CRITICAL OXIDE ISLAND AND NUCLEATION BARRIER NEAR THE TRANSITION
Comments on a two-line result

The result. Oxygen atoms adsorbed on silicon form a dilute layer whose density is proportional to the oxygen pressure p. When p exceeds the coexistence pressure p₀, a flat, round oxide island can grow from this layer once its radius exceeds a critical value. Its critical radius and nucleation barrier are

r* = B A / [kT ln(p/p₀)],  W* = π B² A / [kT ln(p/p₀)].

B is the edge free energy per length, A the island area per oxygen atom, k the Boltzmann constant and T the temperature. The comments below supply the steps.

1. Beside "a dilute layer": the premises

(a) The adsorbed atoms form an ideal two-dimensional gas of density n, with chemical potential μ = μ° + kT ln n, where μ° depends on T alone.
(b) The atoms exchange with island edges fast compared with their arrival from the gas and their loss from the surface. The layer holds many more atoms than the island, so it acts as a reservoir of fixed n while an island forms.
(c) The island is one layer of fixed composition, and no adsorbed atoms sit on top of it. Its silicon comes from the crystal at a fixed chemical potential.
(d) B is the same for every edge direction and every radius. The number N of oxygen atoms in the island is treated as continuous.
(e) T is fixed, and A, B and the free energy of the island interior do not depend on p.

2. Beside "proportional to the pressure": why the logarithm has no factor 1/2

Let O₂ molecules of mass m strike unit area at the rate J = p/√(2πmkT). A fraction σ of them dissociates and sticks, each giving two atoms. Let each adsorbed atom leave, as part of an SiO molecule, with probability q per unit time. On a surface without islands the balance is

dn/dt = 2σJ − qn = 0,  so n = 2σp / [q √(2πmkT)].

With σ and q independent of p, the density is proportional to p. If n₀ is the density at p₀, then n/n₀ = p/p₀, and premise (a) gives

μ − μ₀ = kT ln(n/n₀) = kT ln(p/p₀).

A layer in equilibrium with O₂ gas obeys a different law. There 2μ equals the chemical potential of the molecule, which for an ideal gas varies as kT ln p. Hence n would vary as √p, the logarithm would carry a factor 1/2, and r* and W* would both double at the same p/p₀. The stated result belongs to the balance of arrival and first-order loss.

3. Beside "the free energy of the island": which free energy

The layer exchanges atoms at fixed μ, so the work of forming an island is the change in the grand potential, the free energy minus μ times the number of oxygen atoms.

Let g be the free energy of the island interior per oxygen atom. It includes the change in surface free energy where oxide covers silicon, and the silicon taken from the crystal is subtracted at its chemical potential. The interior contributes N(g − μ), and the edge contributes 2πrB.

A third term comes from the displaced layer. Before the island formed, its area AN carried the grand potential −ΠAN, where Π is the spreading pressure of the adsorbed gas. Removing this contribution adds +ΠAN. The work is therefore

W = 2πrB + N(g − μ + AΠ).

At fixed T the Gibbs–Duhem relation is dΠ = n dμ. With dμ = kT dn/n and Π = 0 at n = 0, it gives Π = nkT.

4. Beside "coexistence pressure": what p₀ means

At p₀ a straight edge neither advances nor retreats. Adding an atom there leaves the edge length unchanged, so the bracket in W must vanish:

g = μ₀ − AΠ₀.

Insert this g into the work:

W = 2πrB − NΔ,
Δ = μ − μ₀ − A(Π − Π₀) = kT [ln(p/p₀) − A n₀ (p/p₀ − 1)].

Δ is the free energy gained per oxygen atom, apart from the edge. The second term in its bracket is the increase, from p₀ to p, in the cost of displacing the layer per oxygen atom, in units of kT. It is of first order in the covered fraction An₀ and vanishes as An₀ → 0 at fixed p/p₀. In this dilute limit

Δ = kT ln(p/p₀).

Site exclusion and interactions between adsorbed atoms were already left out by premise (a), so the result is the leading term in the dilute limit.

5. Beside "the critical radius": the maximum, written out

A round island of radius r has area πr² = AN, so N = πr²/A and

W(r) = 2πrB − πr²Δ/A.

Its derivatives are

dW/dr = 2πB − 2πrΔ/A,  d²W/dr² = −2πΔ/A.

For p > p₀ we have Δ > 0. The first derivative vanishes at

r* = BA/Δ,

and the negative second derivative makes this point a maximum. Below r* the work falls when the island shrinks; above r* it falls when the island grows.

For p ≤ p₀ we have Δ ≤ 0. Then dW/dr is positive for every r > 0, and there is no critical radius.

6. Beside "the barrier": where half of the edge energy goes

Insert r* into W. The edge term is 2πB²A/Δ. The area term is −π(BA/Δ)²Δ/A = −πB²A/Δ. Their sum is

W* = πB²A/Δ = πr*B.

The barrier is half the edge free energy of the critical island, because the interior has repaid the other half. With x = r/r* the whole curve becomes

W/W* = 2x − x².

It returns to zero at x = 2. An island between r* and 2r* thus lowers its free energy by growing, although its total work of formation is still positive.

7. Beside "radius": the same barrier in terms of atoms

Since r = √(AN/π), the work can be written

W(N) = 2B√(πAN) − NΔ.

Setting dW/dN = B√(πA/N) − Δ to zero gives

N* = πB²A/Δ²,  W* = N*Δ.

The height is the same because r and N are related one to one. The curvature is not: with respect to N it is −Δ/(2N*) at the top.

Differentiating W* = πB²A/Δ at fixed A and B gives

−dW*/dΔ = πB²A/Δ² = N*.

At fixed T and p₀, the slope of the barrier against kT ln p is therefore minus the number of oxygen atoms in the critical island.

8. Beside "round": why the circle sets the barrier

By the isoperimetric theorem, the circle has the shortest perimeter for a given area. With B independent of direction, every other shape with the same N has a larger W. A growth path from N = 0 to a large island must pass through N*, where its work is at least W*. The path through round islands reaches W* and goes no higher, so W* is the lowest pass.

A square of side ℓ shows the difference. Its work is 4Bℓ − ℓ²Δ/A, with a maximum at ℓ = 2BA/Δ and height 4B²A/Δ. This exceeds the round barrier by the factor 4/π.

9. Beside "near the transition": the result read backwards

Substituting Δ = kT ln(p/p₀) into comments 5 and 6 gives the two stated formulas. Solving the first for pressure gives the pressure at which an island of radius r is in unstable balance with the layer:

p(r) = p₀ exp[BA/(rkT)].

A smaller island needs a higher pressure. As p approaches p₀ from above, the logarithm tends to zero and both r* and W* diverge. Replacing p/p₀ by its square doubles the logarithm and halves both quantities.

10. Beside the formulas: one set of numbers

Take a model oxide island on Si(100) at 700 °C, or 973.15 K, with p/p₀ = 2. Assume an edge free energy B = 0.5 eV/nm, an area A = 0.08 nm² per oxygen atom and a covered fraction An₀ = 0.001 at coexistence. The results are those of this model.

The plot below shows the work W(r) in the dilute limit for four values of p/p₀, with T, B and A fixed at 700 °C, 0.5 eV/nm and 0.08 nm². As p/p₀ falls towards 1, the maximum moves to larger radius and grows higher. At p = p₀ only the edge term is left, and the work rises in a straight line without a maximum.

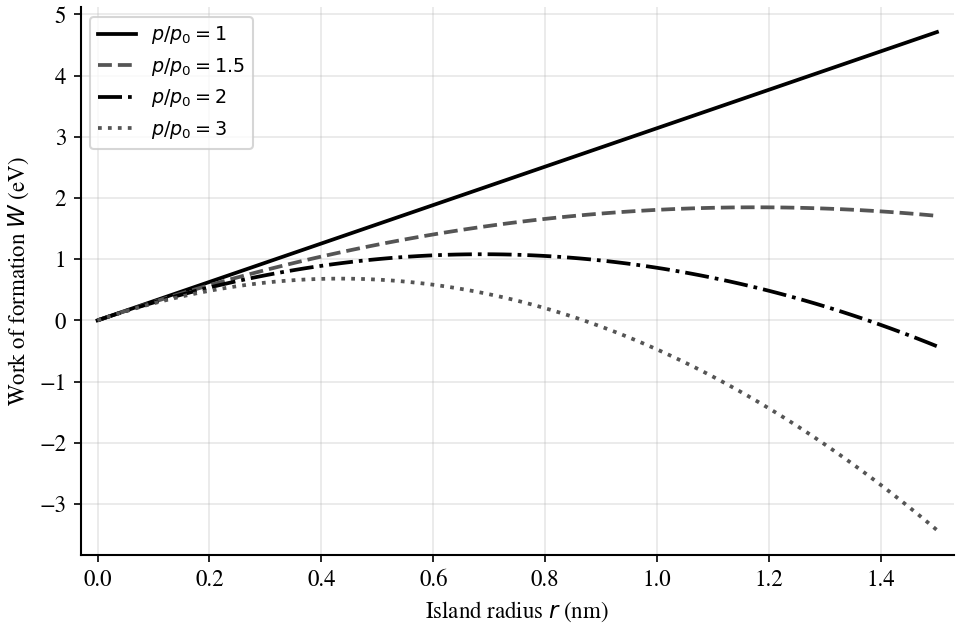

Gain per oxygen atom: Δ = kT ln(p/p₀) = 0.0581 eV
Critical radius: r* = BA/Δ = 0.688 nm
Oxygen atoms in the critical island: N* = πr*²/A = 18.6
Barrier: W* = πB²A/Δ = 1.08 eV = 12.9 kT

Keeping the displacement term of comment 4 would raise both r* and W* by 0.14 %.